# Density of states of the triangular lattice, derived twice

## Model and claim

Take a model of Sn adatoms on Si(111) in the $\sqrt3\times\sqrt3$ structure: one adatom per surface cell, so the sites form a triangular lattice, and one orthonormal orbital per site. The hopping matrix element between nearest neighbours is $-t$ with $t>0$, and the on-site energy is zero.

Let $\mathbf a_1,\mathbf a_2,\mathbf a_3$ be neighbour vectors at 120° to each other, with $\mathbf a_1+\mathbf a_2+\mathbf a_3=0$, and let $\alpha_j=\mathbf k\cdot\mathbf a_j$. Then

$$E=-2t\sum_{j=1}^3\cos\alpha_j .$$

Define $w=3+2\sum_j\cos\alpha_j=3-E/t$ and $x=\sqrt w$. The claim, per site and per spin, is

$$\rho(E)=\frac{1}{\pi^2 t\sqrt{Z_0}}\,K\!\left(\sqrt{Z_1/Z_0}\right),\qquad K(k)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-k^2\sin^2\varphi}},$$

for $-6t\le E\le3t$ (except at $E=2t$, where it diverges). Here $Z_0$ is the larger and $Z_1$ the smaller of

$$A=\tfrac14(1+x)^3(3-x),\qquad B=4x .$$

Since $A-B=\tfrac14(1-x)^3(3+x)$, we have $Z_0=A$ for $x<1$ and $Z_0=B$ for $x>1$.

Both routes compute $p(w)$, the normalised density of $w$ over the Brillouin zone. Because $|dw/dE|=1/t$, it follows that $\rho(E)=p(w)/t$.

## Route 1: square the honeycomb

Consider an auxiliary honeycomb lattice with unit hopping between its two sublattices. Its Bloch Hamiltonian is

$$h=\begin{pmatrix}0&f\\ f^*&0\end{pmatrix},\qquad f=1+e^{i\alpha_1}+e^{-i\alpha_2}.$$

**Pause and predict.** What does $h^2$ describe on one sublattice?

Two honeycomb hops return to the start in three ways or reach one of six neighbours on the same sublattice. In formulas,

$$h^2=|f|^2\,\mathbb 1,\qquad |f|^2=3+2\cos\alpha_1+2\cos\alpha_2+2\cos(\alpha_1+\alpha_2)=w .$$

So the triangular Hamiltonian is $-t(h^2-3)$ on one sublattice, and the honeycomb energies are $\pm x$.

**Three phasors.** Sampling the zone uniformly makes $\alpha_1$ and $\alpha_2$ independent and uniform. With $\delta=\alpha_1+\alpha_2$,

$$f=1+e^{i\alpha_1}(1+e^{-i\delta}),$$

where $\alpha_1$ and $\delta$ are again independent and uniform. Put $v=|1+e^{-i\delta}|^2=2+2\cos\delta$. Then

$$w=1+v+2\sqrt v\cos\chi,$$

with $\chi$ uniform at fixed $v$.

**Pause and predict.** What is the density of the cosine of a uniform angle?

It is $1/(\pi\sqrt{1-c^2})$. Hence $v$ has density $1/(\pi\sqrt{v(4-v)})$ on $(0,4)$, and at fixed $v$ the density of $w$ is $1/(\pi\sqrt{4v-(w-1-v)^2})$. The last radicand factors:

$$4v-(x^2-1-v)^2=\left[v-(x-1)^2\right]\left[(x+1)^2-v\right].$$

Averaging over $v$ gives

$$p=\frac1{\pi^2}\int\frac{dv}{\sqrt{v\,(4-v)\,[v-(x-1)^2]\,[(x+1)^2-v]}},$$

over the values of $v$ in $(0,4)$ that make both square brackets positive. Name the nonzero roots $b_3=(x-1)^2$, $b_2=\min(4,(x+1)^2)$ and $b_1=\max(4,(x+1)^2)$. The interval is $b_3<v<b_2$.

**Reduce to $K$.** Substitute

$$v=\frac{b_2b_3}{D},\qquad D=b_2-(b_2-b_3)\sin^2\varphi,\qquad 0<\varphi<\frac\pi2 .$$

The factors become

$$v-b_3=\frac{b_3(b_2-b_3)\sin^2\varphi}{D},\qquad b_2-v=\frac{b_2(b_2-b_3)\cos^2\varphi}{D},$$

$$b_1-v=\frac{b_2(b_1-b_3)-b_1(b_2-b_3)\sin^2\varphi}{D},\qquad dv=\frac{2b_2b_3(b_2-b_3)\sin\varphi\cos\varphi}{D^2}\,d\varphi .$$

Everything but one square root cancels:

$$p=\frac{2}{\pi^2}\int_0^{\pi/2}\frac{d\varphi}{\sqrt{b_2(b_1-b_3)-b_1(b_2-b_3)\sin^2\varphi}} .$$

**Pause and predict.** Which root changes role when $x$ crosses 1?

The roots $4$ and $(x+1)^2$ exchange order.

- For $x<1$: $\tfrac14b_2(b_1-b_3)=\tfrac14(1+x)^3(3-x)=A$ and $\tfrac14b_1(b_2-b_3)=4x=B$.
- For $x>1$: $\tfrac14b_2(b_1-b_3)=4x=B$ and $\tfrac14b_1(b_2-b_3)=\tfrac14(1+x)^3(3-x)=A$.

In both cases the radicand is $4(Z_0-Z_1\sin^2\varphi)$, so

$$p=\frac{1}{\pi^2\sqrt{Z_0}}K\!\left(\sqrt{Z_1/Z_0}\right).$$

Dividing by $t$ gives the claim.

## Route 2: a differential equation from the zone

This route starts again from $w(\mathbf k)$. Lengths are in units of the neighbour distance, so $|\mathbf a_j|=1$ and $\mathbf a_i\cdot\mathbf a_j=-\tfrac12$ for $i\ne j$. Let

$$z=\sum_je^{i\alpha_j}=r+is,\qquad w=3+2r .$$

**Gradients.** Because the phases sum to zero, $\sum_{i<j}e^{i(\alpha_i+\alpha_j)}=z^*$. Therefore

$$\nabla z\cdot\nabla z=3z^*-z^2,\qquad \nabla z\cdot\nabla z^*=\tfrac12(9-|z|^2),\qquad \nabla^2z=-z .$$

Separating real and imaginary parts gives

$$|\nabla w|^2=9+6r-3r^2+s^2,\qquad |\nabla s|^2=\tfrac14\left[(3-r)^2-3s^2\right],\qquad \nabla s\cdot\nabla w=-sw,$$

and $\nabla^2w=3-w$.

**A useful vector field.** Let $\mathbf V=-\tfrac23\nabla(w^2+s^2)$ and $P(w)=w(w-1)(w-9)$. Then

$$\mathbf V\cdot\nabla w=-\tfrac23\left[2w|\nabla w|^2-2s^2w\right]=-4w(3-r)(1+r)=P(w).$$

**Pause and predict.** What does this say about the critical points of the band?

Where $\nabla w=0$, $P$ must vanish. Critical values of $w$ therefore lie in $\{0,1,9\}$, and $p$ is smooth on $(0,1)$ and on $(1,9)$.

The divergence follows from the same list:

$$\nabla\cdot\mathbf V=9r^2+2r-15+s^2,$$

$$\nabla\cdot\mathbf V-|\nabla w|^2=12r^2-4r-24=3w^2-20w+9=P'(w).$$

For any smooth function $F(w)$, these results combine into

$$\nabla\cdot\left[F'\,\mathbf V-F\,\nabla w\right]=PF''+P'F'+(w-3)F .$$

The left side is the divergence of a periodic field, so its zone average is zero:

$$\int_0^9p\left[(PF')'+(w-3)F\right]dw=0 .$$

Choose $F$ to vanish outside a closed interval within $(0,1)$ or $(1,9)$, and integrate by parts twice. Since $F$ is otherwise arbitrary,

$$(Pp')'+(w-3)p=0 .$$

**Solve it.** Let $m=A/B=(1+x)^3(3-x)/(16x)$, and try $p=g\,y(m)$ with $g=\tfrac12w^{-1/4}=1/\sqrt{4x}$. Let $y$ obey the equation of the complete elliptic integral,

$$\frac{d}{dm}\left[m(1-m)\frac{dy}{dm}\right]=\frac y4 .$$

Differentiation gives

$$\frac{dm}{dw}=-\frac{3(w-1)^2}{32\,w^{3/2}},\qquad Pg^2\frac{dm}{dw}=6m(1-m).$$

The second relation cancels all terms in $dy/dm$. The coefficient of $y$ that remains is

$$(Pg')'+\frac{3}{2g}\frac{dm}{dw}+(w-3)g .$$

Its three parts, multiplied by $32\,w^{5/4}$, are $-7w^2+30w+9$, $-9(w-1)^2$ and $16w^2-48w$. Their sum is zero, so the trial form solves the equation.

**Pause and predict.** Which solutions $y$ keep $p=g\,y$ bounded at the band edges?

At $w=9$, $m\to0$, and the solution that keeps $g\,y$ bounded is $K(\sqrt m)$. At $w=0$, $m\to\infty$, and the solution that keeps $g\,y$ bounded is $K(1/\sqrt m)/\sqrt m$, which obeys the same equation for $y$, as the substitution $n=1/m$ shows. At each edge $P$ has a simple zero, so a second independent solution for $p$ diverges logarithmically.

**Fix the constants.** The maximum $w=9$ occurs at one point, where all $\cos\alpha_j=1$. For the minimum, put $c=\cos(\alpha_1/2)$ and $\eta=\cos[(\alpha_2-\alpha_3)/2]$. Then

$$w=1+4c^2+4c\eta=(2c+\eta)^2+1-\eta^2\ge0,$$

with zeros at two points: all phases equal $2\pi/3$, or all equal $-2\pi/3$, modulo $2\pi$.

At these points the three cosines are equal. Since $\sum_j\mathbf a_j\mathbf a_j^{T}=\tfrac32\mathbb 1$, the Hessian of $w$ is $-3\cos\alpha\,\mathbb 1$. With $\mathbf q$ measured from the extremum, $w\simeq9-\tfrac32q^2$ at the maximum and $w\simeq\tfrac34q^2$ at each minimum. The zone area is $8\pi^2/\sqrt3$, so

$$p(9)=\frac{\pi}{3/2}\,\frac{\sqrt3}{8\pi^2}=\frac1{4\sqrt3\,\pi},\qquad p(0)=2\,\frac{\pi}{3/4}\,\frac{\sqrt3}{8\pi^2}=\frac1{\sqrt3\,\pi}.$$

These finite values select the solutions with bounded $p$. Using $K(0)=\pi/2$, both constants multiplying $g\,y$ equal $1/\pi^2$. Since $g=1/\sqrt B$ and $g/\sqrt m=1/\sqrt A$, the result of Route 1 is recovered on both intervals.

## Read the result

The edge values are $\rho(-6t)=1/(4\sqrt3\,\pi t)$ and $\rho(3t)=1/(\sqrt3\,\pi t)$.

Near $x=1$, $1-Z_1/Z_0\simeq|1-x|^3/4$. With $K(k)\simeq\tfrac12\ln[16/(1-k^2)]$ as $k\to1$ and $|1-x|\simeq|E-2t|/(2t)$,

$$\rho(E)\simeq\frac{3}{4\pi^2t}\ln\frac{8t}{|E-2t|}\qquad(E\to2t).$$

The two sides of the peak merge into one straight line as $E\to2t$ when $t\rho$ is plotted against $|E-2t|/t$ on a logarithmic axis. Farther from the peak they separate: the density for $E>2t$ lies above the logarithm, and the density for $E<2t$ lies slightly below it.

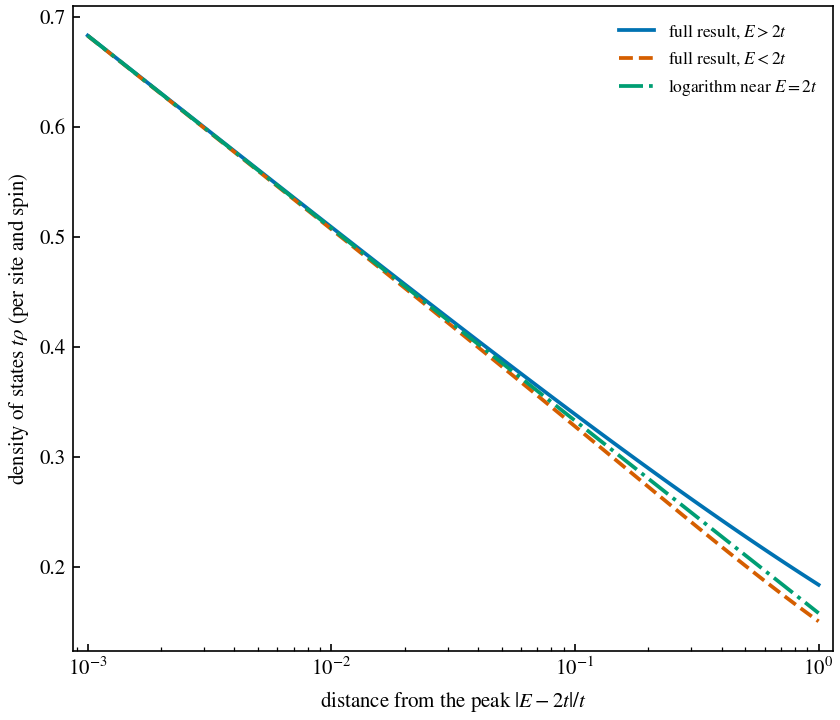

**Pause and predict.** What fraction of the band lies below this peak?

Because the phases sum to zero,

$$w-1=8\cos\frac{\alpha_1}2\cos\frac{\alpha_2}2\cos\frac{\alpha_3}2 .$$

In the square $-\pi<\alpha_1,\alpha_2<\pi$, the first two cosines are positive. The third is positive when $|\alpha_1+\alpha_2|<\pi$. This removes two corner triangles, together one quarter of the square. States with $E<2t$ have $w>1$, so they fill three quarters of the band. With two spins, the peak is reached at $3/2$ electrons per adatom.

For an assumed $t=$ 0.05 eV, the peak lies at 0.100 eV, and the model gives:

| $E$ | $x$ | $\rho$ (states per eV, site and spin) |
|---|---|---|
| $-6t$ | $3$ | 0.919 |
| $0$ | $\sqrt3$ | 2.13 |
| $11t/4$ | $1/2$ | 4.03 |
| $3t$ | $0$ | 3.68 |

## What each route assumes

**Both routes** assume an infinite periodic triangular lattice, one orthonormal orbital per site, equal real nearest-neighbour hopping, and independent electrons.

**Route 1** uses the factorisation $w=|f|^2$ supplied by the honeycomb lattice and the independence of two uniform Bloch phases. It obtains the normalisation from the probability densities and needs no expansion at the band edges.

**Route 2** uses the periodicity and smoothness of $w(\mathbf k)$, the differential equation obeyed by $K$, and the number and curvature of the band extrema. It needs neither the honeycomb lattice nor the integral over $v$. The extrema set its amplitudes separately on the two sides of the peak.